# Aufbau and the absence of unfilled shells in Hartree–Fock theory

At the unconstrained minimum of the Hartree–Fock energy, the $N$ electrons occupy the $N$ lowest eigenfunctions of the Fock operator, and a strictly positive gap separates these from the empty ones. Both statements follow from the energy change produced by altering a single orbital. At each **Predict**, work out your answer before reading on.

## 1. Premises and notation

**Premise 1.** The electrons move in the field of clamped nuclei. In atomic units (hartree and bohr) the nonrelativistic Hamiltonian is

$$H=V_{nn}+\sum_{k=1}^{N}h(k)+\sum_{k<l}\frac{1}{r_{kl}},$$

where $V_{nn}$ is the nuclear repulsion and $h$ is the kinetic energy plus nuclear attraction of one electron.

**Premise 2.** Spin orbitals are taken from a space $\mathcal V$ of finite dimension $M>N$. It is spanned by real spatial functions with finite one- and two-electron integrals, each combined with both spins.

**Premise 3.** The determinant $\Phi$ has the lowest energy among all Slater determinants of $N$ orthonormal spin orbitals from $\mathcal V$. The minimum is *unconstrained*: coefficients may be complex, an orbital may mix the two spins, and no spatial symmetry is imposed.

Such a minimum exists, because the orthonormal sets of $N$ orbitals form a compact set on which the energy is continuous.

Complete the occupied orbitals to an orthonormal basis $\chi_p$ of $\mathcal V$. The indices $i,j$ denote occupied orbitals, $a$ an empty one, and $p,q,r,s$ any. With integration over position and summation over spin, define

$$\langle pq|rs\rangle=\iint\frac{\chi_p^*(1)\chi_q^*(2)\chi_r(1)\chi_s(2)}{r_{12}}\,d1\,d2,$$

$$\langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle,\qquad W_{pq}=\langle pq\|pq\rangle .$$

These definitions give $W_{pq}=W_{qp}$ and $\langle pq\|rr\rangle=0$, hence $W_{pp}=0$. The Slater–Condon rule for a determinant of orthonormal orbitals then reads

$$E=V_{nn}+\sum_i h_{ii}+\frac12\sum_{i,j}W_{ij}.\tag{1}$$

The Fock operator of $\Phi$ is the Hermitian operator on $\mathcal V$ with elements

$$f_{pq}=h_{pq}+\sum_j\langle pj\|qj\rangle .\tag{2}$$

## 2. Change one orbital

> **Predict.** Hold every occupied orbital fixed except $\chi_i$. Is the energy quadratic or quartic in the coefficients of that orbital?

It is quadratic, because $W_{ii}=0$ removes the term in which the orbital would meet itself. In the double sum of (1), the index $i$ appears once in each position, which cancels the factor $\frac12$. The terms containing $\chi_i$ therefore add up to $h_{ii}+\sum_{j\ne i}W_{ij}$.

Replace $\chi_i$ by any normalised $\chi$ orthogonal to the other occupied orbitals. The energy becomes

$$E[\chi]=E_{\rm rest}+\langle\chi|f^{(i)}|\chi\rangle,\qquad f^{(i)}_{pq}=f_{pq}-\langle pi\|qi\rangle,\tag{3}$$

where $E_{\rm rest}$ does not depend on $\chi$. The operator $f^{(i)}$ is the Fock operator with the term $j=i$ removed. Since $\langle ii\|ii\rangle=\langle ai\|ii\rangle=0$, its elements are

$$f^{(i)}_{ii}=f_{ii},\qquad f^{(i)}_{ai}=f_{ai},\qquad f^{(i)}_{aa}=f_{aa}-W_{ia}.$$

Now choose $\chi=\cos\theta\,\chi_i+e^{\mathrm i\gamma}\sin\theta\,\chi_a$ with real $\theta$ and $\gamma$. This orbital is normalised and orthogonal to the other occupied ones, so Premise 3 admits the new determinant. Its expectation value is

$$\langle\chi|f^{(i)}|\chi\rangle=f_{ii}\cos^2\theta+(f_{aa}-W_{ia})\sin^2\theta+\sin2\theta\,\mathrm{Re}\!\left(e^{-\mathrm i\gamma}f_{ai}\right).$$

Subtracting the value at $\theta=0$ gives, for every angle,

$$E(\theta)-E=(f_{aa}-f_{ii}-W_{ia})\sin^2\theta+\sin2\theta\,\mathrm{Re}\!\left(e^{-\mathrm i\gamma}f_{ai}\right).\tag{4}$$

## 3. Obtain the Hartree–Fock equations

> **Predict.** Which term of (4) dominates at small $\theta$, and what must happen to it at a minimum?

The last term is linear in $\theta$. If $f_{ai}$ were nonzero, a choice of $\gamma$ would make this term negative for small positive $\theta$ and lower the energy. Hence $f_{ai}=0$ for every occupied–empty pair, and $f$ splits into an occupied block and an empty block.

A unitary mixing of the occupied orbitals multiplies $\Phi$ by a phase. It leaves the sum $\sum_j\chi_j(1)\chi_j^*(2)$ unchanged, and with it the operator (2). Mixing the empty orbitals affects neither $\Phi$ nor $f$. We may therefore diagonalise each block separately and obtain the canonical Hartree–Fock equations,

$$f\chi_p=\varepsilon_p\chi_p,\qquad \varepsilon_p=h_{pp}+\sum_jW_{pj}.\tag{5}$$

Stationarity has shown that the occupied orbitals can be chosen as $N$ eigenfunctions of $f$. It remains to find which $N$ they are.

## 4. Swap an occupied orbital for an empty one

> **Predict.** Move one electron from $\chi_i$ to $\chi_a$ with all other orbitals frozen. Does the energy change by $\varepsilon_a-\varepsilon_i$, by more, or by less?

In canonical orbitals, (4) reduces to

$$E(\theta)-E=D_{ia}\sin^2\theta,\qquad D_{ia}=\varepsilon_a-\varepsilon_i-\langle ia\|ia\rangle .\tag{6}$$

The swap is the case $\theta=\pi/2$, so its energy $E'$ obeys $E'-E=D_{ia}$.

The subtracted term can be read from (5). The eigenvalue $\varepsilon_a$ includes the interaction with all $N$ occupied orbitals, $\chi_i$ among them. After the swap $\chi_i$ is empty, so $W_{ia}$ must be taken out again.

By Premise 3 no swap lowers the energy. Thus $D_{ia}\ge0$, or

$$\varepsilon_a-\varepsilon_i\ge W_{ia}\quad\text{for every occupied } i \text{ and empty } a.\tag{7}$$

## 5. Fix the sign of the interaction term

> **Predict.** $W_{ia}$ is a direct integral minus an exchange integral. Can it be negative or zero? Try writing it as the integral of a square.

Define $\Psi(1,2)=\chi_i(1)\chi_a(2)-\chi_a(1)\chi_i(2)$. Its squared modulus is

$$|\Psi|^2=|\chi_i(1)|^2|\chi_a(2)|^2+|\chi_a(1)|^2|\chi_i(2)|^2-2\,\mathrm{Re}\left[\chi_i^*(1)\chi_a^*(2)\chi_a(1)\chi_i(2)\right].$$

Divide by $r_{12}$ and integrate. The first two terms each give $\langle ia|ia\rangle$. The last gives $-2\langle ia|ai\rangle$, since exchanging the labels 1 and 2 shows that this integral is real. Therefore

$$W_{ia}=\frac12\iint\frac{|\Psi(1,2)|^2}{r_{12}}\,d1\,d2>0.\tag{8}$$

The inequality is strict because orthonormality gives $\iint|\Psi|^2\,d1\,d2=2$, so $\Psi$ is nonzero on a set of positive measure, where the weight $1/r_{12}$ is positive. A swap thus costs less than the difference of the eigenvalues.

For real spatial orbitals $\phi_p$, introduce

$$(pq|rs)=\iint\frac{\phi_p(\mathbf r_1)\phi_q(\mathbf r_1)\,\phi_r(\mathbf r_2)\phi_s(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2,$$

with $J_{pq}=(pp|qq)$ and $K_{pq}=(pq|pq)$. If each orbital has spin up or spin down, the spin sums give $W_{ia}=J_{ia}-K_{ia}$ for parallel spins and $W_{ia}=J_{ia}$ for opposite spins. In particular, (8) proves $J_{ia}>K_{ia}$ for orthonormal spatial orbitals.

## 6. State the theorem

> **Predict.** Combine (7) and (8). Can an empty level lie below an occupied one? Can the two coincide?

Neither is possible, since $\varepsilon_a-\varepsilon_i\ge W_{ia}>0$ for every pair. Number the eigenvalues of $f$ in ascending order, counting multiplicity. Under Premises 1–3, two results follow.

**Aufbau.** The occupied orbitals belong to the $N$ lowest eigenvalues $\varepsilon_1,\dots,\varepsilon_N$.

**No unfilled shell.** The gap satisfies

$$\boxed{\;\varepsilon_{N+1}-\varepsilon_N\ \ge\ \langle N,N+1\|N,N+1\rangle\ >\ 0\;}\tag{9}$$

A *shell* here means an eigenspace of $f$. A partly filled shell would contain an occupied and an empty orbital with the same eigenvalue, which (9) forbids. Every shell is therefore full or empty.

The argument extends to any local minimum among the unconstrained determinants. A nonzero $f_{ai}$ in (4), or a negative $D_{ia}$ in (6), would lower the energy at arbitrarily small $\theta$.

## 7. Restrict the search to closed shells

Replace Premise 3 by minimisation over determinants in which $N/2$ real spatial orbitals each hold both spins. In this section $i$ and $a$ label spatial orbitals.

> **Predict.** Which step of the proof is lost, and what inequality replaces (7)?

A single swap leaves the restricted set, so the minimum no longer requires $D_{ia}\ge0$. An allowed variation is the rotation $\phi_i\to\cos\theta\,\phi_i+\sin\theta\,\phi_a$ applied to both spins together. It changes the density of each spin by

$$\delta\rho=\sin2\theta\,\phi_i\phi_a+\sin^2\theta\,(\phi_a^2-\phi_i^2).$$

Either rotation alone changes the energy by (4), with $\gamma=0$ and $W_{ia}=J_{ia}-K_{ia}$. The two rotated electrons have opposite spins, so their mutual interaction is the Coulomb integral of their densities. That integral is bilinear, and rotating both adds one cross term:

$$E(\theta)-E=2(f_{aa}-f_{ii}-J_{ia}+K_{ia})\sin^2\theta+2f_{ai}\sin2\theta+\iint\frac{\delta\rho(\mathbf r_1)\,\delta\rho(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2 .$$

The linear term again forces $f_{ai}=0$, so we can use canonical orbitals. Since $\delta\rho=2\theta\,\phi_i\phi_a+O(\theta^2)$, the cross term is $4\theta^2K_{ia}+O(\theta^3)$. Collecting terms,

$$E(\theta)-E=2\theta^2(\varepsilon_a-\varepsilon_i-J_{ia}+3K_{ia})+O(\theta^3).$$

A restricted minimum must therefore satisfy

$$\varepsilon_a-\varepsilon_i\ge J_{ia}-3K_{ia}.\tag{10}$$

The right side can be negative. Take the normalised sum and difference of two non-overlapping copies of one real orbital, with self-repulsion $U$ and mutual repulsion $U'$. Then $J=(U+U')/2$ and $K=(U-U')/2$, so $J-3K=2U'-U$, which tends to $-U$ as the copies separate. Inequality (10) by itself thus establishes neither the aufbau order nor a gap.

## 8. Numerical illustration: square H₄

Place four protons $A,B,C,D$ in order around a square of side $R$ = 2.5 bohr, so that $V_{nn}=(4+\sqrt2)/R$. As a model basis, give each atom one normalised Gaussian $g_\mu\propto e^{-\zeta|\mathbf r-\mathbf R_\mu|^2}$ with an assumed exponent $\zeta$ = 0.4 bohr⁻². Then $N=4$ and $M=8$, and all numbers below belong to this model.

By the Gaussian product theorem, $g_\mu g_\nu$ is a Gaussian of exponent $2\zeta$ centred at the midpoint $\mathbf P_{\mu\nu}$ of the two atoms. Write $u_\beta(d)=\mathrm{erf}(\sqrt\beta\,d)/d$, with $u_\beta(0)=2\sqrt{\beta/\pi}$. For atoms a distance $R_{\mu\nu}$ apart, the integrals are

$$S_{\mu\nu}=e^{-\zeta R_{\mu\nu}^2/2},\qquad(\mu\nu|\kappa\lambda)=S_{\mu\nu}S_{\kappa\lambda}\,u_\zeta(|\mathbf P_{\mu\nu}-\mathbf P_{\kappa\lambda}|),$$

$$h_{\mu\nu}=S_{\mu\nu}\Big[\tfrac{\zeta}{2}(3-\zeta R_{\mu\nu}^2)-\sum_\kappa u_{2\zeta}(|\mathbf P_{\mu\nu}-\mathbf R_\kappa|)\Big].$$

Neighbouring atoms have overlap $S$ = 0.287, and opposite atoms have overlap $S^2$. An orthonormal set is

$$\phi_0=\frac{g_A+g_B+g_C+g_D}{2(1+S)},\qquad\phi_1=\frac{g_A-g_B-g_C+g_D}{2\sqrt{1-S^2}},$$

$$\phi_2=\frac{g_A+g_B-g_C-g_D}{2\sqrt{1-S^2}},\qquad\phi_3=\frac{g_A-g_B+g_C-g_D}{2(1-S)}.$$

These orbitals have four different pairs of parities under the reflections that bisect the sides. They therefore diagonalise $h$, and also $f$ for any determinant that fills them with up and down spins, so each such determinant is stationary.

The eigenvalues of $h$ are -1.734 hartree for $\phi_0$, -1.391 hartree for both $\phi_1$ and $\phi_2$, and -1.060 hartree for $\phi_3$. Filling them in this order leaves two electrons in a level with room for four.

> **Predict.** Let $\Phi_{\rm I}$ be the closed shell $\phi_0^2\phi_1^2$. Does its Fock operator keep $\phi_1$ and $\phi_2$ degenerate? Can it be the unconstrained minimum?

A quarter turn of the square interchanges $\phi_1$ and $\phi_2$ up to sign, so their one-electron energies and their interactions with $\phi_0$ are equal. These terms cancel in the difference of the eigenvalues (5), leaving

$$\Delta=\varepsilon(\phi_2)-\varepsilon(\phi_1)=2J_{12}-K_{12}-J_{11}.$$

In hartree, $J_{11}$ = 0.4448, $J_{12}$ = 0.4251 and $K_{12}$ = 0.0642, which give $\Delta$ = 0.3412. The three tests on this pair of orbitals are:

| Variation $\phi_1\to\phi_2$ | Quantity that is non-negative at a minimum | Value (hartree) |
|---|---|---|
| Closed-shell rotation | $\Delta-J_{12}+3K_{12}$ | 0.1087 |
| Swap, spin kept | $\Delta-J_{12}+K_{12}$ | -0.0197 |
| Swap, spin reversed | $\Delta-J_{12}$ | -0.0839 |

The pair satisfies (10) but violates (7). Although $\Phi_{\rm I}$ has a positive gap, it is not an unconstrained minimum, even a local one. The spin-reversing swap leads to the lower triplet determinant $\Phi_{\rm II}$, with $\phi_0$ doubly occupied and one up-spin electron in each of $\phi_1$ and $\phi_2$.

The angle $\theta$ in the figure turns $\phi_1$ into $\phi_2$ along each of the three variations, with the energy measured from $\Phi_{\rm I}$ at fixed $R$ = 2.5 bohr and $\zeta$ = 0.4 bohr⁻². Rotating both electrons together climbs a barrier of 0.0544 hartree before reaching the equivalent closed shell $\phi_0^2\phi_2^2$, so $\Phi_{\rm I}$ is a minimum along this path. Rotating one electron alone lowers the energy from the start, as $D_{ia}\sin^2\theta$, and at $\theta=\pi/2$ the drop is 0.0197 hartree with the spin kept and 0.0839 hartree with the spin reversed.

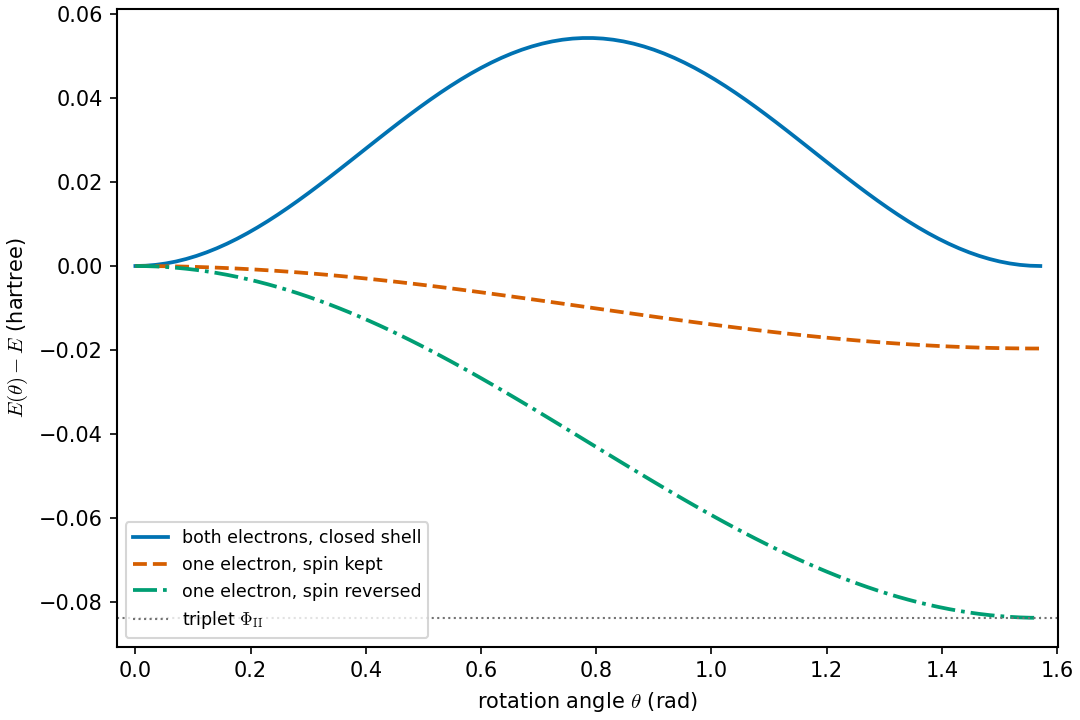

A third determinant, $\Phi_{\rm III}$, concentrates the two spins on different diagonals. Its occupied orbitals are

$$\cos t\,\phi_0\pm\sin t\,\phi_3,\qquad(\phi_1\pm\phi_2)/\sqrt2,$$

with the upper signs for spin up and the lower signs for spin down. Reflection symmetry in the diagonals leaves one occupied–empty element of $f$ per spin, between the two orthogonal mixtures of $\phi_0$ and $\phi_3$. The two spins are mirror images of each other, so (4) makes $dE/dt$ four times this element. Minimising (1) over $t$ therefore gives a stationary determinant, at $t$ = 0.224 rad.

> **Predict.** If a determinant passes all sixteen swaps between its four occupied and four empty orbitals, must it be the global minimum?

The table gives the smallest $D_{ia}$ for each determinant, using the canonical orbitals above and their empty partners. In each row it belongs to a spin-reversing swap from a highest occupied to a lowest empty orbital. All entries are in hartree.

| Determinant | Energy $E$ | Gap $\varepsilon_5-\varepsilon_4$ | $W_{ia}$ of that swap | Smallest $D_{ia}$ |
|---|---|---|---|---|
| $\Phi_{\rm I}$ | -1.6194 | 0.3412 | 0.4251 | -0.0839 |
| $\Phi_{\rm II}$ | -1.7033 | 0.5089 | 0.4448 | 0.0642 |
| $\Phi_{\rm III}$ | -1.7454 | 0.5867 | 0.4991 | 0.0875 |

The triplet $\Phi_{\rm II}$ passes all sixteen swaps and still lies 0.0421 hartree above $\Phi_{\rm III}$. Passing them is therefore necessary for a global minimum but not sufficient. In $\Phi_{\rm III}$, the lowest of the three, the four lowest Fock levels are occupied and every shell is full or empty: its gap of 0.5867 hartree exceeds the value 0.4991 hartree that (9) requires.